Valence band offset from three core-level measurements

A substrate A and a thin overlayer B, both semiconductors, meet at a plane interface. Under the premises stated below, the valence band maximum of B lies above that of A by

ΔE_v = (E_A − E_B)_interface − (E_A − E_v)_bulk A + (E_B − E_v)_bulk B.   (1)

E_A and E_B are the binding energies of one chosen core level in each material, and E_v is the binding energy of a valence band maximum. The label on each bracket names the sample on which both of its terms are read: the junction, a thick sample of A, a thick sample of B. Each comment below takes up one word or sign of this statement and supplies the premise or step behind it.

1. Beside "binding energy": the direction and the zero of the scale

Two energy scales are needed, and they run in opposite directions. The level energy ε increases upward and includes the electrostatic energy of the electron. It is defined as the energy of the solid before the electron is removed minus its energy afterwards, so the relaxation of the other electrons around the hole is part of ε.

A photon of energy hν gives the emitted electron the total energy ε + hν, which is conserved in static fields if the electron escapes without inelastic scattering. Let the spectrometer have the Fermi level μ and the work function Φ, so that an electron at rest inside it has the energy μ + Φ. The electron arrives with the kinetic energy K = ε + hν − μ − Φ. The binding energy is defined as

E = hν − Φ − K = μ − ε.   (2)

The work function of the sample does not appear in (2). The minus sign before ε means that the higher of two levels has the smaller binding energy.

Now let charging raise the electrostatic potential of the whole sample by V. With e the positive elementary charge, every level falls by eV and every binding energy rises by eV. An error in the value used for hν − Φ likewise adds one constant to every reading. If ε denotes the levels of the uncharged sample, all readings therefore have the form

E = C − ε,   (3)

where C collects μ, the charging shift and the calibration error. No knowledge of C will be needed.

2. Beside "bulk": what is carried from one sample to another

Let z be the depth, with the interface at z = 0, the overlayer in −d < z < 0 and the substrate in z > 0. Write ε_A and ε_B for the two core levels, and ε_vA and ε_vB for the two valence band maxima. Five premises are used.

P1, rigid levels. Within each material all levels follow the same electrostatic energy u(z), so that ε(z) = ε(0) + u(z) with u(0) = 0. The transition region between the materials has zero thickness and emits no line of its own. Any potential step across it is counted in the values ε(0) on the two sides, which makes u continuous.

P2, transferable separations. The distances from core level to valence band maximum,

S_A = ε_vA − ε_A and S_B = ε_vB − ε_B,   (4)

are independent of z by P1. They are taken to have the same values in the junction as in the thick samples.

P3, rigid shift. The constant C is the same for the two features read on one sample. It may take three different values: C_J on the junction, C_A and C_B on the thick samples.

P4, flat bands. In each sample u is constant over the depth from which the detected electrons come.

P5, faithful readings. Each reading gives the position of its level on the scale (3). Each core line belongs to one of the two materials, and on the junction the two lines are resolved from each other.

3. Beside "lies above": the quantity to be found

The offset is defined at the interface plane by

ΔE_v = ε_vB(0) − ε_vA(0),   (5)

each value being the limit from its own side. It is positive when the maximum of B is the higher one, and it changes sign when the names A and B are exchanged. By P2 the edges in (5) are those of the extended crystals, placed at the interface plane. Thus (5) gives the step of the band edge itself, which is distinct from the energy of a state confined in the overlayer.

Subtracting the valence edge readings of the two thick samples does not give (5). By (3) that difference contains the unknown C_A − C_B, and its two level energies belong to separate solids that share no interface. The relative position of the two sets of levels has to come from a sample that contains both.

4. Beside the three signs: the derivation

Solve (4) for the valence band maxima and insert them in (5):

ΔE_v = [ε_B(0) + S_B] − [ε_A(0) + S_A]
     = [ε_B(0) − ε_A(0)] − S_A + S_B.   (6)

This is a path in three steps: from the valence band maximum of A down to its core level, across to the core level of B, and up to the valence band maximum of B. Each step is now replaced by a measurement.

On the junction, P4 puts the emitting levels at their values for z = 0. With P3 and P5, equation (3) gives

(E_A − E_B)_interface = [C_J − ε_A(0)] − [C_J − ε_B(0)] = ε_B(0) − ε_A(0).   (7)

The order of A and B is reversed between the two ends of (7) because the two scales run oppositely. On the thick sample of A, with P2,

(E_A − E_v)_bulk A = (C_A − ε_A) − (C_A − ε_vA) = S_A,   (8)

and on the thick sample of B,

(E_B − E_v)_bulk B = (C_B − ε_B) − (C_B − ε_vB) = S_B.   (9)

Putting (7), (8) and (9) into (6) gives (1), which therefore holds under P1 to P5. The valence spectrum of the junction, in which the emission of both materials is superposed, is not needed.

An interface dipole is contained in the result. If a dipole layer raises all levels of B by D relative to those of A, then (5) grows by D, the bracket (7) grows by D, and (8) and (9) stay as they were. Both sides of (1) change by the same amount.

5. Beside "charging cancels": what drops out and what remains

C_J has dropped out of (7), C_A out of (8) and C_B out of (9). A rigid charging shift thus cancels within each difference separately, and the three samples need no common energy zero. To examine departures from the premises, call the right side of (1), formed from the actual readings, the apparent offset ΔE_app. Its error is ΔE_app − ΔE_v.

If the charging drifts, so that the line of B on the junction is read with C_J + δC and the line of A with C_J, then (7) acquires the term −δC. The error is −δC, with no reduction.

A core line with several components can be marked by its centroid or by one component. If the components have the same spacings and relative intensities on the junction and on the thick sample, changing the marker on both adds the same constant to both readings of E_A. Since E_A occurs in (1) once with a plus sign and once with a minus sign, this constant cancels. The same argument holds for E_B. From here on the marker is the centroid.

If the energy axis is stretched by the same factor 1 + a in all three measurements, each bracket is multiplied by 1 + a, and so is their signed sum. The error is aΔE_v, however large the separate brackets are. If the stretch affects the junction measurement and spares the other two, the error is a(E_A − E_B)_interface.

If P2 is violated, and the separations in the junction are S_A + η_A and S_B + η_B, these values belong in (6), while the thick samples still supply S_A and S_B. The error is η_A − η_B. Any change of a separation in the overlayer, whether by strain or by a different screening of the core hole, therefore passes into the error at full size.

6. Beside E_v: locating an edge that has been broadened

The valence band maximum is the onset of a continuum, so a rule for reading it must be stated. Take a parabolic band in three dimensions with a constant emission probability per state. The intensity is then proportional to √(E − E_v) for E > E_v and is zero otherwise. Let it be broadened by a Gaussian of standard deviation σ. With x = (E − E_v)/σ the spectrum is proportional to

f(x) = ∫₀^∞ √t G(x − t) dt, where G(y) = exp(−y²/2)/√(2π).   (10)

The rule adopted here is to draw the tangent at the steepest point and to read off where it meets zero intensity.

Since G′(y) = −yG(y), differentiation of (10) gives

f′ + xf = ∫₀^∞ t^(3/2) G(x − t) dt.

Differentiate once more. The left side becomes f″ + xf′ + f. The right side, after an integration by parts whose boundary terms vanish, becomes (3/2)f. Hence

f″ + xf′ = f/2.   (11)

At the steepest point x₀ the second derivative is zero, and (11) gives f/f′ = 2x₀. The tangent there meets zero at

x₀ − f/f′ = x₀ − 2x₀ = −x₀.   (12)

Solving f″ = 0 numerically gives x₀ = 0.765. The rule therefore returns E_v − x₀σ in place of E_v, an edge displaced into the gap. A symmetric broadening leaves the centroid of the core line where it was, so the separation read on a thick sample is S + x₀σ.

The two separations enter (1) with opposite signs. If the thick samples are measured with the widths σ_A and σ_B, the error from the two edges is

x₀(σ_B − σ_A).   (13)

For edges of the shape (10) it vanishes when the widths are equal, although neither edge is then read at its true position.

7. Beside "interface": the lines come from either side of it

Now drop P4 for the junction and keep it for the thick samples. Assume that the emitting atoms are spread uniformly in each material. Assume also that an electron from depth z escapes without loss with a probability proportional to exp[−(z + d)/λ], with one escape depth λ for both lines and both materials, measured along the surface normal.

By P1 and (3), a slab at depth z emits its line at the binding energy E(0) − u(z). The centroid of a sum of lines is the intensity-weighted mean of their centroids. The recorded line therefore has its centroid at E(0) − ⟨u⟩, where ⟨u⟩ is the mean of u over the emitting material with the escape probability as weight. The bracket (7) acquires the extra term

b = ⟨u⟩_B − ⟨u⟩_A.   (14)

To evaluate b, take a substrate with a uniform density N of ionised donors, free of carriers for 0 < z < W and neutral beyond. Let the overlayer and the interface carry no net charge, and let the compensating charge lie on the outer surface. Write κ_A and κ_B for the static permittivities, each the dielectric constant times the vacuum permittivity.

Because u is −e times the potential, Poisson's equation in the depleted region reads u″ = e²N/κ_A. The field vanishes at z = W, so

u′(z) = −g_A(1 − z/W), with g_A = e²NW/κ_A.   (15)

A second integration gives the total band bending U = u(0) − u(W) = g_A W/2, and hence

W = √(2κ_A U/(e²N)).   (16)

In the substrate the normalised weight is exp(−z/λ)/λ, since the factor exp(−d/λ) is common to all depths. Integrate by parts, using u(0) = 0 and the fact that u′ vanishes beyond W:

⟨u⟩_A = ∫₀^∞ u exp(−z/λ) dz/λ = ∫₀^W u′ exp(−z/λ) dz.

Inserting (15) gives

⟨u⟩_A = −g_A λ {1 − (λ/W)[1 − exp(−W/λ)]}.   (17)

In the uncharged overlayer the field is uniform. Continuity of the electric displacement at z = 0 fixes it, so that u = −g_B z with g_B = g_A κ_A/κ_B. Let y = −z be the height above the interface, for which the weight is proportional to exp(y/λ). Between 0 and d the weight integrates to λ[exp(d/λ) − 1], and y times the weight integrates to λd exp(d/λ) − λ²[exp(d/λ) − 1]. Their quotient is the mean height, and so

⟨u⟩_B = g_B {d/[1 − exp(−d/λ)] − λ}.   (18)

The mean (17) is negative because u′ is negative throughout the depleted region, and (18) is positive because the mean height is positive. The two contributions to b therefore add, and a depleted n-type substrate makes the apparent offset too large. With acceptors in place of donors u changes sign, and b with it.

As d tends to zero, (18) vanishes and (17) remains. As λ tends to zero, (17) vanishes and (18) tends to g_B d. Neither limit by itself removes b. Unlike a rigid shift, band bending acts differently on the two lines, because they come from different depths.

The errors (13) and (14) arise in different brackets of the linear expression (1), so they add. With P1 to P3 and the models of comments 6 and 7, the offset is

ΔE_v = ΔE_app − x₀(σ_B − σ_A) − b.   (19)

8. Beside "thin": the thickness and the scatter of the readings

Integrating the escape probability over each material shows that the substrate line has the fraction q = exp(−d/λ) of its intensity from a thick sample, and the overlayer line the fraction 1 − q. Suppose that each line would yield n₀ counts from a thick sample, that both line shapes have the variance ω², and that there is no background. The centroid of n independent counts has the variance ω²/n, so the junction bracket has the variance

(ω²/n₀)[1/q + 1/(1 − q)] = ω²/[n₀q(1 − q)].   (20)

This grows without bound as the overlayer becomes very thin or very thick. It is least at q = 1/2, that is at d = λ ln 2, so the escape depth sets the scale for the thickness.

Equation (1) contains four core readings and two edge readings, each with the coefficient +1 or −1. If they scatter independently, with the standard deviation δ_c for a core line and δ_v for an edge, their variances add. The standard deviation of the offset is then

δ = √(4δ_c² + 2δ_v²).   (21)

9. Beside "valence": the conduction band step

In each material the conduction band minimum lies above the valence band maximum by the fundamental gap, E_gA or E_gB. Define ΔE_c as the height of the minimum of A above that of B. From (5),

ΔE_c = [ε_vA(0) + E_gA] − [ε_vB(0) + E_gB] = E_gA − E_gB − ΔE_v.   (22)

With these conventions the gap of B lies inside that of A when both offsets are positive, that is when 0 < ΔE_v < E_gA − E_gB.

10. Numerical illustration: thin Ge on GaAs

Let A be GaAs, with Ga 3d as its core level, and let B be Ge, with Ge 3d. The six readings below are made up for the exercise, and the edges are understood as read by the tangent rule. The results belong to this model junction and are not measured properties of the materials.

Thick GaAs: Ga 3d at 20.05 eV, valence edge at 1.10 eV.
Thick Ge: Ge 3d at 29.95 eV, valence edge at 0.15 eV.
Junction: Ga 3d at 19.90 eV, Ge 3d at 30.15 eV.

Forming the three differences and inserting them in (1) gives

ΔE_app = (-10.25 − 18.95 + 29.80) eV = 0.60 eV.

If the junction charged by a further 1.5 V, its lines would move to 21.40 eV and 31.65 eV, and their difference would still be -10.25 eV.

For the edges, assume the widths σ_A = 0.20 eV and σ_B = 0.25 eV. By (12) the two separations are read too large by 153 meV and 191 meV. The part that survives in the offset is, by (13), 38 meV.

For the band bending, assume d = 3 nm, λ = 2 nm, N = 10¹⁷ cm⁻³ and U = 0.6 eV. The static dielectric constants at room temperature are the compiled values 12.87 for GaAs (Rakita 2019) and 16.2 for Ge (Ioffe Institute). Equations (15) and (16) give W = 92.4 nm and g_A = 13.0 meV/nm, from which g_B = 10.3 meV/nm. Equations (17) and (18) give ⟨u⟩_A = -25.4 meV and ⟨u⟩_B = 19.2 meV, so that b = 44.6 meV. Equation (19) then yields

ΔE_v = (0.600 − 0.038 − 0.045) eV = 0.517 eV.

With an assumed scatter of δ_c = 0.01 eV and δ_v = 0.02 eV, equation (21) gives δ = 0.035 eV. Each of the two corrections is larger than this standard deviation.

The plot below shows the band-bending error b of (14) and its two parts against the overlayer thickness d, with λ = 2 nm, N = 10¹⁷ cm⁻³ and U = 0.6 eV held fixed and with δ marked for comparison. The substrate part −⟨u⟩_A stays at 25.4 meV whatever the thickness, so thinning the overlayer cannot bring b below this value. The overlayer part ⟨u⟩_B rises from zero, with a slope that approaches g_B once d is several escape depths.

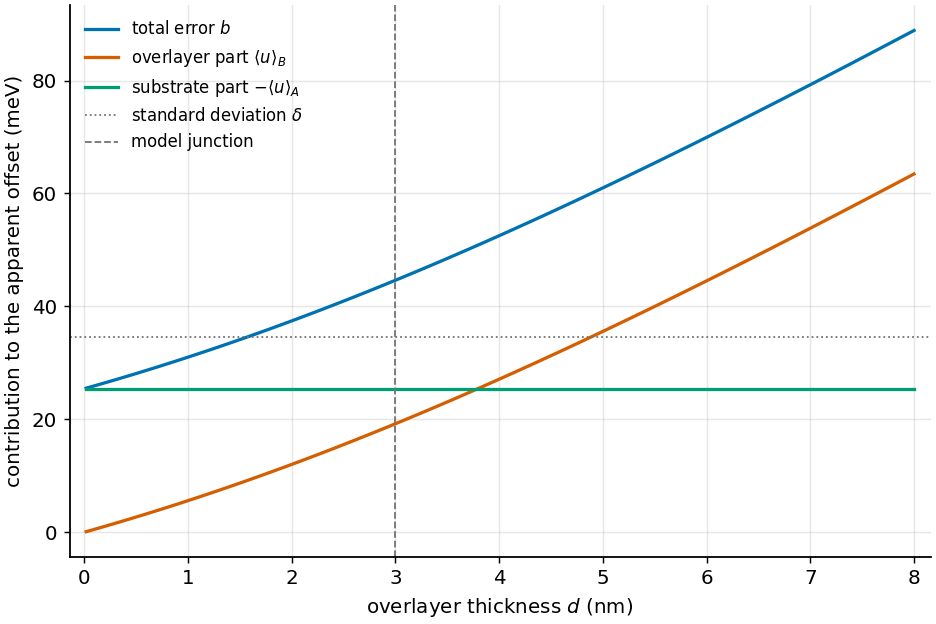

The compiled fundamental gaps at room temperature are 1.42 eV for GaAs and 0.66 eV for Ge (Wing 2021), and (22) gives ΔE_c = 0.243 eV. Both offsets are positive, so in the model junction the gap of Ge lies inside that of GaAs, with its valence band maximum 0.52 eV higher and its conduction band minimum 0.24 eV lower.